# Range of ridge penalties that beat least squares

## Statement

A virtual-metrology model predicts the film thickness of a furnace run from $p$ heater-zone temperatures. For $n$ calibration runs let

$$y=\mu\mathbf 1+X\beta+\varepsilon ,\qquad \mathrm E\,\varepsilon=0,\qquad \mathrm{Cov}\,\varepsilon=\sigma^2 I,\qquad \sigma>0 .$$

The columns of $X$ hold the zone temperatures minus their means over the runs, so $X^\top\mathbf 1=0$. They are fixed numbers and linearly independent. Write $A=X^\top X$, which is then positive definite, with eigenvalues $\lambda_i>0$ and orthonormal eigenvectors $v_i$. The rotated coefficients are $a_i=v_i^\top\beta$.

The ridge estimate with penalty $k\ge 0$ minimises $|y-\bar y\mathbf 1-Xb|^2+k|b|^2$ over $b$. Setting the gradient to zero and using $X^\top\mathbf 1=0$ gives

$$b_k=(A+kI)^{-1}X^\top y ,$$

and $b_0$ is the least-squares estimate. The penalty $k$ is fixed before the thicknesses are read. All temperatures are in the same unit, so $k$ has the unit of a squared temperature.

**Theorem.** The total mean squared error of the coefficients, $M(k)=\mathrm E\,|b_k-\beta|^2$, is

$$M(k)=\sum_{i=1}^p\frac{\sigma^2\lambda_i+k^2a_i^2}{(\lambda_i+k)^2},\qquad M(0)=\sum_{i=1}^p\frac{\sigma^2}{\lambda_i}.$$

If $\beta\neq 0$, then

$$M(k)<M(0)\qquad\text{for every}\qquad 0<k\le\frac{2\sigma^2}{|\beta|^2}.$$

If $\beta=0$, the inequality holds for every $k>0$.

**Directional form.** For the same $k$ and every fixed vector $c\ne0$, the error $Q_c(k)=\mathrm E\,[c^\top(b_k-\beta)]^2$ satisfies $Q_c(k)<Q_c(0)$.

The range is sufficient for a smaller total error, but not necessary, as the example shows. The constant 2 cannot be raised if the bound is to hold for all designs; this is proved after the first derivation.

## Example: two neighbouring heater zones

Take a model furnace with two neighbouring zones and 40 calibration runs. Each zone temperature has an assumed root-mean-square deviation of 1 K about its mean (divisor $n$), and the two have an assumed correlation $\rho=$ 0.98. The assumed thickness noise is $\sigma=$ 0.2 nm, and the assumed sensitivities are $\beta_1=$ 0.3 nm/K and $\beta_2=$ 0.1 nm/K. All results below belong to this model.

With $\tau_T$ for the root-mean-square temperature deviation,

$$A=n\tau_T^2\begin{pmatrix}1&\rho\\ \rho&1\end{pmatrix},\qquad \lambda_\pm=n\tau_T^2(1\pm\rho),\qquad a_\pm=\frac{\beta_1\pm\beta_2}{\sqrt2}.$$

The plus sign belongs to a common shift of both zones and the minus sign to their contrast. The eigenvalues are $\lambda_+=$ 79.2 K² and $\lambda_-=$ 0.800 K². The theorem's upper limit is $2\sigma^2/|\beta|^2=$ 0.800 K².

Mean squared errors of the rotated coefficients, in nm²/K²:

| Penalty $k$ (K²) | Common shift | Contrast | Total $M(k)$ |
|---|---|---|---|
| 0 (least squares) | 5.051 × 10⁻⁴ | 0.05000 | 0.05051 |
| 0.400 (half the limit) | 5.020 × 10⁻⁴ | 0.02444 | 0.02495 |
| 0.800 (the limit) | 5.030 × 10⁻⁴ | 0.01750 | 0.01800 |
| 8 (ten times the limit) | 0.001090 | 0.01694 | 0.01803 |

At half the limit and at the limit, both components have a smaller error than under least squares. At ten times the limit the total is still smaller, but the common-shift component has become worse. The total error equals the least-squares value again at $k=$ 129 K². A favourable total beyond the theorem's range therefore does not secure every direction.

The mean squared error, divided by its own least-squares value, is plotted against the penalty $k$ for the common shift, the contrast and the total, with $n=$ 40, $\tau_T=$ 1 K, $\rho=$ 0.98, $\sigma=$ 0.2 nm, $\beta_1=$ 0.3 nm/K and $\beta_2=$ 0.1 nm/K held fixed. Up to the theorem's limit the common-shift ratio stays just below 1, while the contrast and the total fall together. Beyond the limit the common-shift ratio climbs steeply, long before the total returns to its least-squares value at 129 K².

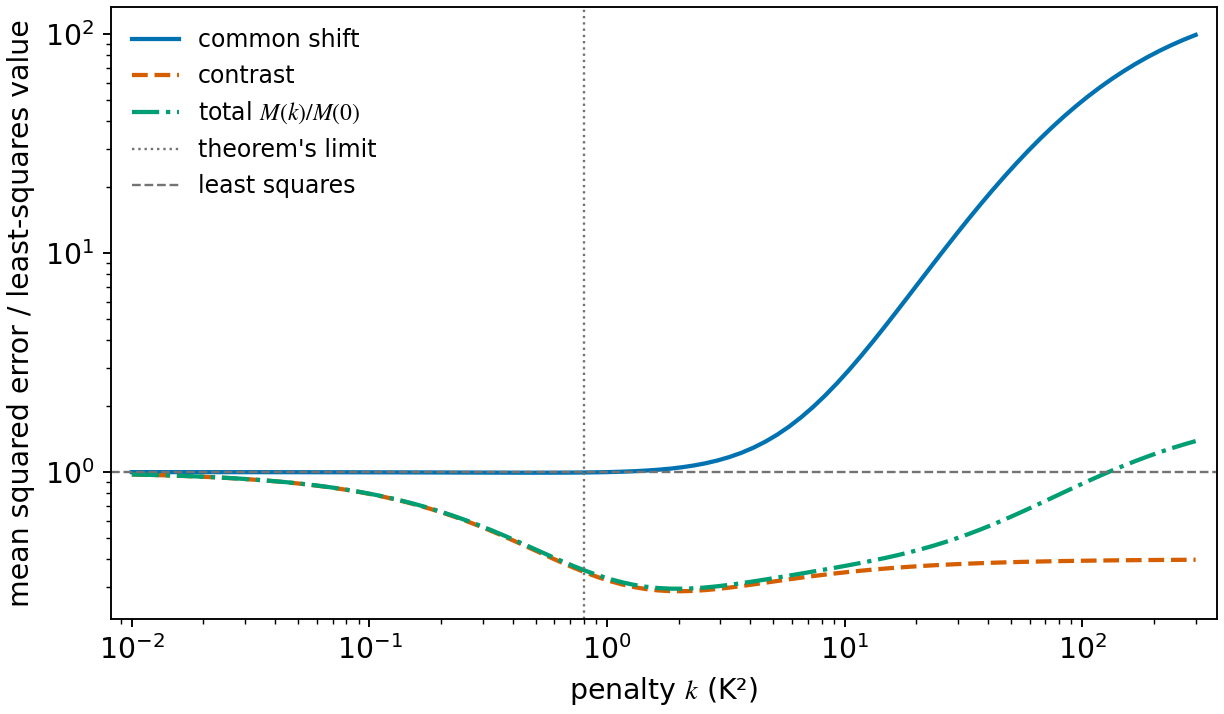

## First derivation: one coefficient at a time

**Step 1: rotate.** Since $X^\top\mathbf 1=0$,

$$X^\top y=A\beta+X^\top\varepsilon .$$

Project this on $v_i$ and put $w_i=v_i^\top X^\top\varepsilon$. Then

$$v_i^\top X^\top y=\lambda_i a_i+w_i,\qquad \mathrm E\,w_i=0,\qquad \mathrm E\,w_i^2=\sigma^2v_i^\top A v_i=\sigma^2\lambda_i .$$

The matrix $(A+kI)^{-1}$ has the same eigenvectors as $A$, with eigenvalues $1/(\lambda_i+k)$. The error of the ridge estimate along $v_i$ is therefore

$$v_i^\top(b_k-\beta)=\frac{\lambda_i a_i+w_i}{\lambda_i+k}-a_i=\frac{w_i-ka_i}{\lambda_i+k}.$$

**Step 2: average.** The cross term vanishes because $\mathrm E\,w_i=0$. Hence

$$m_i(k)=\mathrm E\,[v_i^\top(b_k-\beta)]^2=\frac{\sigma^2\lambda_i+k^2a_i^2}{(\lambda_i+k)^2}.$$

The first term in the numerator comes from variance and the second from squared bias. The vectors $v_i$ form an orthonormal basis, so $|b_k-\beta|^2$ is the sum of the squared components. This gives $M(k)=\sum_i m_i(k)$, the formula of the theorem.

**Step 3: subtract from least squares.** Over a common denominator,

$$m_i(0)-m_i(k)=\frac{\sigma^2(\lambda_i+k)^2-\sigma^2\lambda_i^2-\lambda_ik^2a_i^2}{\lambda_i(\lambda_i+k)^2}.$$

The terms $\sigma^2\lambda_i^2$ cancel, and a factor $k$ comes out:

$$m_i(0)-m_i(k)=\frac{k\left[\lambda_i(2\sigma^2-ka_i^2)+k\sigma^2\right]}{\lambda_i(\lambda_i+k)^2}.$$

**Step 4: bound the coefficient.** Rotation preserves length, so $a_i^2\le\sum_ja_j^2=|\beta|^2$. For $0<k\le2\sigma^2/|\beta|^2$ this gives

$$2\sigma^2-ka_i^2\ \ge\ 2\sigma^2-k|\beta|^2\ \ge\ 0 .$$

The other term in the bracket, $k\sigma^2$, is positive. Every difference $m_i(0)-m_i(k)$ is therefore positive, and so is their sum $M(0)-M(k)$. The upper endpoint is included. If $\beta=0$, all $a_i$ vanish and the bracket is positive for every $k>0$. This proves the theorem. $\square$

### The limit of a single component

The bracket in Step 3 is positive exactly when

$$k\left(a_i^2-\frac{\sigma^2}{\lambda_i}\right)<2\sigma^2 .$$

If $a_i^2\le\sigma^2/\lambda_i$, component $i$ gains from every positive penalty. Otherwise it gains for $0<k<2\sigma^2/(a_i^2-\sigma^2/\lambda_i)$. In the example the common shift is of the second kind, with a limit of 1.01 K². The contrast is of the first kind: its squared coefficient, 0.0200 nm²/K², is smaller than its least-squares variance, 0.0500 nm²/K².

### Why the constant 2 cannot be raised

Suppose $k>2\sigma^2/|\beta|^2$. Let $\beta$ lie along $v_1$, so that $a_1^2=|\beta|^2$ and the other $a_j$ vanish. Choose designs with $\lambda_1=\lambda$ and $\lambda_j=\lambda^2/\lambda_0$ for $j>1$, where $\lambda_0>0$ is fixed. By Step 3,

$$\lambda^2[m_1(0)-m_1(k)]\to k(2\sigma^2-k|\beta|^2)\qquad(\lambda\to\infty),$$

while for $j>1$

$$\lambda^2[m_j(0)-m_j(k)]=\frac{\lambda_0\sigma^2k(2\lambda_j+k)}{(\lambda_j+k)^2}\to0 .$$

The limit of $\lambda^2[M(0)-M(k)]$ is thus negative, and for large enough $\lambda$ ridge has the larger total error. No bound $C\sigma^2/|\beta|^2$ with $C>2$ holds for all designs.

## Second derivation: an auxiliary random coefficient

This route uses no eigenvectors. It finds the least-squares error by splitting it into two uncorrelated parts in an auxiliary problem, then returns to the fixed $\beta$.

**Step 1: set up the auxiliary problem.** Fix $k>0$ and a vector $c\neq0$, and put $u=(A+kI)^{-1}c$. Replace $\beta$ for the moment by a random vector $\theta$ that is uncorrelated with $\varepsilon$ and has

$$\mathrm E\,\theta=0,\qquad \mathrm E\,\theta\theta^\top=\frac{\sigma^2}{k}I .$$

The data are now $y=\mu\mathbf 1+X\theta+\varepsilon$. The ridge error in direction $c$ is

$$e_k=c^\top(b_k-\theta)=u^\top\left[A\theta+X^\top\varepsilon-(A+kI)\theta\right]=u^\top(X^\top\varepsilon-k\theta).$$

The least-squares estimate is $b_0=\theta+A^{-1}X^\top\varepsilon$, and $b_k=(A+kI)^{-1}Ab_0$. Their difference in direction $c$ is

$$d=c^\top(b_0-b_k)=k\,u^\top b_0=k\,u^\top(\theta+A^{-1}X^\top\varepsilon).$$

The least-squares error is $e_0=e_k+d$.

**Step 2: show that the parts are uncorrelated.** With $\mathrm E\,X^\top\varepsilon\varepsilon^\top X=\sigma^2A$,

$$\mathrm E\,e_kd=k\,u^\top\left(\sigma^2AA^{-1}-k\,\frac{\sigma^2}{k}I\right)u=0 .$$

Therefore $\mathrm E\,e_0^2=\mathrm E\,e_k^2+\mathrm E\,d^2$.

**Step 3: evaluate the parts.** Because $\theta$ and $\varepsilon$ are uncorrelated,

$$\mathrm E\,e_k^2=\sigma^2u^\top Au+k\sigma^2|u|^2,$$

$$\mathrm E\,d^2=k\sigma^2|u|^2+k^2\sigma^2u^\top A^{-1}u .$$

The least-squares error $e_0=c^\top A^{-1}X^\top\varepsilon$ does not contain $\theta$. Its mean square is the same for a random and for a fixed coefficient vector, namely $Q_c(0)$. Adding the two parts gives

$$Q_c(0)=\sigma^2u^\top Au+2k\sigma^2|u|^2+k^2\sigma^2u^\top A^{-1}u .$$

The factor 2 has two equal sources: the squared bias of ridge in the auxiliary problem, and the contribution of $\theta$ to the difference between the two estimates.

**Step 4: return to the fixed coefficients.** With $\beta$ in place of $\theta$, the ridge error is $u^\top X^\top\varepsilon-k\,u^\top\beta$, and its mean square is

$$Q_c(k)=\sigma^2u^\top Au+k^2(u^\top\beta)^2 .$$

The Cauchy–Schwarz inequality gives $(u^\top\beta)^2\le|u|^2|\beta|^2$. For $k|\beta|^2\le2\sigma^2$ it follows that

$$Q_c(k)\le\sigma^2u^\top Au+2k\sigma^2|u|^2=Q_c(0)-k^2\sigma^2u^\top A^{-1}u .$$

Since $c\ne0$, also $u\neq0$, and the subtracted term is positive. Hence $Q_c(k)<Q_c(0)$, which is the directional form.

**Step 5: sum.** Let $c$ run through the $p$ coordinate unit vectors. The sum of $Q_c(k)$ is $\mathrm E\,|b_k-\beta|^2=M(k)$, so $M(k)<M(0)$. For $\beta=0$ the condition $k|\beta|^2\le2\sigma^2$ holds for every $k>0$. This proves the theorem's inequalities again. $\square$

## Consequences for the soft sensor

**Prediction of a new run.** Let a new run have the fixed temperature deviations $x\neq0$ and a noise term with mean zero and variance $\sigma^2$, uncorrelated with the calibration noise. The prediction is $\bar y+x^\top b_k$. The error of $\bar y$ is the mean of the entries of $\varepsilon$. It is uncorrelated with $X^\top\varepsilon$, because $X^\top\mathbf 1=0$. The mean squared prediction error is therefore

$$\sigma^2\left(1+\frac1n\right)+Q_x(k).$$

By the directional form, ridge lowers it for every $x\neq0$ when $k$ lies in the theorem's range.

In the example, let the first zone run 1 K above its mean and the second 1 K below. Then $x$ lies along the contrast direction, and $Q_x$ is $|x|^2$ times the contrast error in the table. The root-mean-square prediction error is 0.375 nm with least squares and 0.276 nm with ridge at the theorem's limit.

**A penalty from a bound on the sensitivities.** If $|\beta|\le B$ is known, then $2\sigma^2/B^2\le2\sigma^2/|\beta|^2$. Every penalty with $0<k\le2\sigma^2/B^2$ thus beats least squares for all coefficient vectors within the bound. With an assumed $B=$ 0.4 nm/K, the example allows penalties up to 0.500 K².

**The lower half of the range.** Differentiation of the formula for $M(k)$ gives

$$M'(k)=2\sum_{i=1}^p\frac{\lambda_i(ka_i^2-\sigma^2)}{(\lambda_i+k)^3}.$$

For $0\le k<\sigma^2/|\beta|^2$ every term is negative. The total error falls throughout the lower half of the range, and the midpoint $k=\sigma^2/|\beta|^2$ has a smaller total error than any smaller penalty.

## What each route assumes

Both routes rest on the linear model, a fixed $X$ with linearly independent centred columns, noise with mean zero and covariance $\sigma^2I$, and a penalty chosen independently of that noise. Neither requires normally distributed noise.

| | First derivation | Second derivation |
|---|---|---|
| Tool | Orthonormal eigenvectors of $A$ | Uncorrelated splitting of the least-squares error |
| Property of the penalty | $kI$ has the eigenvectors of $A$, so the components separate | $k$ matches the auxiliary variance $\sigma^2/k$, so the cross term vanishes |
| Additional construct | None | A random $\theta$ with finite second moments, uncorrelated with $\varepsilon$ |
| Where $\lvert\beta\rvert$ enters | $a_i^2\le\lvert\beta\rvert^2$ | $(u^\top\beta)^2\le\lvert u\rvert^2\lvert\beta\rvert^2$ |
| What it yields | The error formula and the limit of each component | A smaller error in every direction |

The random $\theta$ is a device of proof. It places no assumption on the furnace sensitivities, because Step 4 of the second derivation restores the fixed vector $\beta$.